# Appendix A. Thermal stability limit of a stored decomposing hydride

## A.1 Premises

A closed, rigid vessel of volume $V$ and surface area $A$ holds a hydride that decomposes exothermically. The surroundings are at a constant absolute temperature $T_a$. The derivation rests on five premises.

1. **Lumped vessel.** Contents and wall share one temperature $T$ and have a constant total heat capacity $C$.
2. **Linear heat loss.** Heat leaves at the rate $UA(T-T_a)$. The overall coefficient $U$ is referred to the area $A$ and does not depend on temperature.
3. **Arrhenius decomposition.** The amount decomposed per unit volume and time is $r(T)=r_\infty\exp(-E/RT)$, where $E>0$ is the molar activation energy and $R$ the gas constant. Each mole decomposed releases a constant heat $Q>0$. Since the vessel is rigid, $Q$ is the negative of the molar internal energy of reaction.
4. **No depletion.** The molar concentration $c$ of the hydride is held at its initial value, so that $r_\infty$ is constant.
5. **High activation energy.** The parameter $\varepsilon=RT_a/E$ is small, and the limit $\varepsilon\to0$ is taken in the scaled heat balance. Section A.4 treats finite $\varepsilon$.

*Steady storage* means a steady state on the cool branch. This is the family of steady states that starts at $T=T_a$ for vanishing heat release and continues to higher temperature as the heat release grows.

## A.2 Heat balance and scaling

The vessel does no work and exchanges no matter. The first law therefore equates the rate of sensible heating to the heat released minus the heat lost:

$$C\frac{dT}{dt}=VQ\,r(T)-UA\,(T-T_a). \tag{A1}$$

Dividing the Arrhenius law by its value at $T_a$ eliminates the prefactor:

$$\frac{r(T)}{r(T_a)}=\exp\left[\frac{E}{R}\left(\frac1{T_a}-\frac1T\right)\right]=\exp\left[\frac{E\,(T-T_a)}{R\,T_aT}\right]. \tag{A2}$$

The logarithmic slope of the rate at $T_a$ is $E/RT_a^2$. Its inverse is taken as the temperature scale, and the cooling time $C/UA$ as the time scale:

$$\Delta T_*=\frac{RT_a^2}{E},\qquad \theta=\frac{T-T_a}{\Delta T_*},\qquad \tau=\frac{UA}{C}\,t. \tag{A3}$$

Then $T=T_a(1+\varepsilon\theta)$, and the exponent in (A2) becomes $\theta/(1+\varepsilon\theta)$. Division of (A1) by $UA\,\Delta T_*$ gives

$$\frac{d\theta}{d\tau}=\psi\exp\left(\frac{\theta}{1+\varepsilon\theta}\right)-\theta,\qquad \psi=\frac{VQ\,r(T_a)\,E}{UA\,RT_a^2}. \tag{A4}$$

The Semenov number $\psi$ is the heat release at ambient temperature divided by the heat loss at a temperature rise $\Delta T_*$. Factoring out the exponential puts (A4) in the form

$$\frac{d\theta}{d\tau}=\exp\left(\frac{\theta}{1+\varepsilon\theta}\right)\left[\psi-g(\theta)\right],\qquad g(\theta)=\theta\exp\left(-\frac{\theta}{1+\varepsilon\theta}\right). \tag{A5}$$

The leading factor is positive, so the vessel warms where $g<\psi$ and cools where $g>\psi$. Steady states are the roots of $g(\theta)=\psi$. They have $\theta>0$, because $\psi$ is positive and $g$ has the sign of $\theta$.

Where $g$ rises through a root, a small upward displacement causes cooling and a small downward one causes warming, so the state is stable. Where $g$ falls through a root, the signs are reversed and the state is unstable. The heat capacity is absent from $\psi$ and $g$: it sets the time scale but has no influence on the existence or stability of a steady state.

The consumption that premise 4 leaves out follows from the same balance. In a steady state $VQr=UA(T-T_a)$, so the amount decomposed in one cooling time is $Vr\,C/UA=C(T-T_a)/Q$. As a fraction of the inventory $cV$ this is

$$f=\frac{T-T_a}{\Delta T_{\mathrm{ad}}},\qquad \Delta T_{\mathrm{ad}}=\frac{QcV}{C}, \tag{A6}$$

where $\Delta T_{\mathrm{ad}}$ is the adiabatic temperature rise for complete decomposition. Premise 4 thus requires $f\ll1$ and times short compared with $C/(UAf)$.

## A.3 The limit at high activation energy

As $\varepsilon\to0$ at fixed $\theta$ and $\psi$, the exponent tends to $\theta$. The balance and the function $g$ reduce to

$$\frac{d\theta}{d\tau}=\psi e^{\theta}-\theta,\qquad g(\theta)=\theta e^{-\theta},\qquad g'(\theta)=(1-\theta)\,e^{-\theta}. \tag{A7}$$

The function $g$ rises from zero at $\theta=0$ to its maximum $1/e$ at $\theta=1$, and then falls towards zero. The cool branch is the rising part. Three cases follow.

**Subcritical, $\psi<1/e$.** There are two roots, $\theta_1<1<\theta_2$. The lower is stable and the upper unstable. A vessel that starts at ambient temperature has $g<\psi$ throughout $0\le\theta<\theta_1$, so it warms monotonically towards $\theta_1$. It returns to $\theta_1$ after any disturbance that leaves it below $\theta_2$.

**Critical, $\psi=1/e$.** The two roots merge at $\theta=1$. The vessel warms on both sides of this point. It approaches the steady state from below, but departs from it after any upward displacement.

**Supercritical, $\psi>1/e$.** There is no root. The inequality $g\le1/e$ is equivalent to $\theta\le e^{\theta-1}$, and inserting this in (A7) gives

$$\frac{d\theta}{d\tau}\ge\left(\psi-\frac1e\right)e^{\theta}>0.$$

Separating the variables and starting from $\theta=0$, the solution of (A7) diverges after the finite scaled time

$$\tau_\infty=\int_0^\infty\frac{d\theta}{\psi e^\theta-\theta}\le\frac{1}{\psi-1/e}\int_0^\infty e^{-\theta}\,d\theta=\frac{1}{\psi-1/e}. \tag{A8}$$

This divergence is the thermal runaway of the limiting model.

Under premises 1 to 5, steady storage therefore exists if and only if

$$\boxed{\;\frac{VQ\,r(T_a)\,E}{UA\,RT_a^2}\le\frac1e\;} \tag{A9}$$

and it is stable when the inequality is strict. Since $\theta\le1$ on the cool branch, the steady temperature rise obeys

$$\boxed{\;T-T_a\le\frac{RT_a^2}{E}\;} \tag{A10}$$

with equality at the limit. There the decomposition rate is $e$ times its value at ambient temperature.

## A.4 Finite activation energy

Without premise 5, logarithmic differentiation of $g$ in (A5) gives

$$\frac{g'}{g}=\frac1\theta-\frac1{(1+\varepsilon\theta)^2}.$$

This vanishes when $1+\varepsilon\theta=\sqrt\theta$. With $s=\sqrt\theta$ the condition reads $\varepsilon s^2-s+1=0$, which for $0<\varepsilon<1/4$ has the two roots

$$s_\pm=\frac{1\pm\sqrt{1-4\varepsilon}}{2\varepsilon}. \tag{A11}$$

At either root $s=1+\varepsilon\theta=T/T_a$. The function $g$ has a maximum at $s_-$ and a minimum at $s_+$, beyond which it grows without bound. The cool branch ends at the maximum. There the exponent $\theta/(1+\varepsilon\theta)$ equals $s_-$, so the critical values are

$$\theta_c=s_-^2,\qquad \psi_c=s_-^2\,e^{-s_-}. \tag{A12}$$

For $\psi>\psi_c$ the one remaining steady state lies beyond the minimum, at $T>s_+T_a>E/2R$. It is not on the cool branch and does not count as storage.

Iterating $s=1+\varepsilon s^2$ gives $s_-=1+\varepsilon+2\varepsilon^2+O(\varepsilon^3)$. Hence $\ln\psi_c=2\ln s_--s_-=-1+\varepsilon+\varepsilon^2+O(\varepsilon^3)$, and

$$\theta_c=1+2\varepsilon+5\varepsilon^2+O(\varepsilon^3),\qquad \psi_c=\frac1e\left[1+\varepsilon+\tfrac32\varepsilon^2+O(\varepsilon^3)\right]. \tag{A13}$$

Equations (A9) and (A10) are recovered as $\varepsilon\to0$. Moreover, $s_-=2/(1+\sqrt{1-4\varepsilon})$ lies between 1 and 2, where $s^2e^{-s}$ increases, so $\psi_c>1/e$. Condition (A9) thus remains sufficient for steady storage throughout $0<\varepsilon<1/4$.

## A.5 Insulation and the limiting ambient temperature

Solved for the heat-loss coefficient, (A9) becomes

$$U\ge U_c=\frac{e\,VQ\,r(T_a)\,E}{A\,RT_a^2}. \tag{A14}$$

Let the vessel be a sphere of radius $a$, covered by insulation of thickness $d$, thermal conductivity $\lambda$ and no heat capacity. The outer surface, of radius $b=a+d$, has a constant heat-transfer coefficient $h$. The same heat flow crosses every concentric shell of radius $\rho$ and then the outer surface. By Fourier's law the thermal resistances add:

$$\frac1{UA}=\int_a^b\frac{d\rho}{4\pi\lambda\rho^2}+\frac1{4\pi b^2h}=\frac1{4\pi\lambda}\left(\frac1a-\frac1b\right)+\frac1{4\pi b^2h}.$$

With $A=4\pi a^2$, $y=a/b$ and $\beta=ha/\lambda$, this is

$$\frac hU=\beta(1-y)+y^2. \tag{A15}$$

The derivative of the right side with respect to $y$ is $2y-\beta$, which is negative for all $0<y\le1$ if $\beta>2$. In that case $U$ falls monotonically with thickness, from $h$ for the bare vessel towards $\lambda/a$, and $\psi\propto1/U$ rises. If $\lambda/a<U_c<h$, there is one critical thickness. Setting $U=U_c$ in (A15) and taking the root of the quadratic that lies below 1 gives

$$y_c=\frac{\beta-\sqrt{\beta^2-4\beta+4h/U_c}}{2},\qquad d_c=a\left(\frac1{y_c}-1\right). \tag{A16}$$

For a given $U$, the criterion can instead be solved for the ambient temperature. With $x=E/RT_a$,

$$\psi=Bx^2e^{-x},\qquad B=\frac{VQ\,r_\infty R}{UA\,E}.$$

Since $d\ln\psi/dx=2/x-1$, the Semenov number increases with $T_a$ throughout $x>2$. For $B>e/4$ it passes through $1/e$ once in this range. Taking logarithms, the limiting ambient temperature $T_{\lim}$ follows from

$$x_c-2\ln x_c=1+\ln B,\qquad T_{\lim}=\frac{E}{Rx_c}. \tag{A17}$$

Because $B\propto1/U$, differentiation gives $(1-2/x_c)\,dx_c=-d\ln U$, and therefore

$$\frac{dT_{\lim}}{d\ln U}=\frac{T_{\lim}}{x_c-2}>0. \tag{A18}$$

Insulation that reduces $U$ thus lowers the highest ambient temperature at which steady storage exists.

## A.6 Illustration: an insulated disilane vessel

Consider a model disilane vessel in which the overall reaction $\mathrm{Si_2H_6\to2\,Si+3\,H_2}$ is taken to be first order, so that $r_\infty=k_0c$. All parameters in the following table are assumed. The results belong to this model and are not measured properties or storage ratings of disilane.

| Assumed parameter | Value |
|---|---|
| Vessel radius $a$ | 0.15 m |
| Concentration $c$ | 2000 mol/m³ |
| Heat capacity $C$ | 8 kJ/K |
| Heat release $Q$ | 80 kJ/mol |
| Activation energy $E$ | 200 kJ/mol |
| Rate prefactor $k_0$ | 10¹⁴ s⁻¹ |
| Surface coefficient $h$ | 10 W/(m² K) |
| Insulation conductivity $\lambda$ | 0.04 W/(m K) |
| Insulation thickness $d$ | 50 mm |

The vessel stands in an overheated enclosure at $T_a$ = 520 K. Its volume is 0.0141 m³ and its area 0.283 m². At ambient temperature the decomposition rate is 0.00163 mol/(m³ s), which releases 1.84 W.

The small parameter is $\varepsilon$ = 0.0216, and the limiting rise (A10) is 11.2 K. The adiabatic rise is 283 K, so by (A6) a steady state at the limiting rise would consume a fraction 0.040 of the inventory per cooling time. With $\beta$ = 37.5, which exceeds 2, the insulation reduces the heat loss. Equations (A15), (A4) and (A17) give the following values.

| Quantity | Bare | Insulated |
|---|---|---|
| $U$ in W/(m² K) | 10 | 1.01 |
| $UA$ in W/K | 2.83 | 0.285 |
| $\psi$ | 0.0579 | 0.575 |
| $T_{\lim}$ in K | 543 | 515 |

The bare vessel lies below the limit $1/e$ = 0.368 and settles at 0.69 K above ambient. The insulated vessel lies above the limit. It also exceeds the threshold for finite activation energy, $\psi_c$ = 0.376 from (A12), so it has no steady state on the cool branch.

By (A14), steady storage in this enclosure requires $U$ to be at least 1.57 W/(m² K), and by (A16) this allows at most 26.5 mm of insulation. The assumed 50 mm layer lowers the limiting ambient temperature by 28 K and turns a stable model vessel into one that runs away.

The plot below shows the limiting ambient temperature from (A15) and (A17) against the insulation thickness, with the other assumed parameters held fixed; under premises 1 to 5, steady storage exists only on or below the curve. The limit starts at 543 K for the bare vessel and falls most steeply over the first few millimetres of insulation. It crosses the enclosure temperature of 520 K at $d_c$ = 26.5 mm and continues to fall, ever more slowly, for thicker layers.

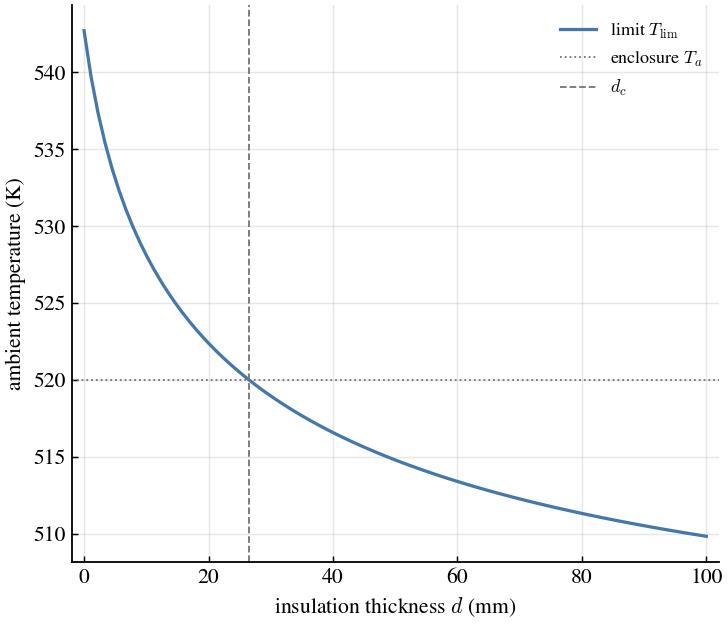

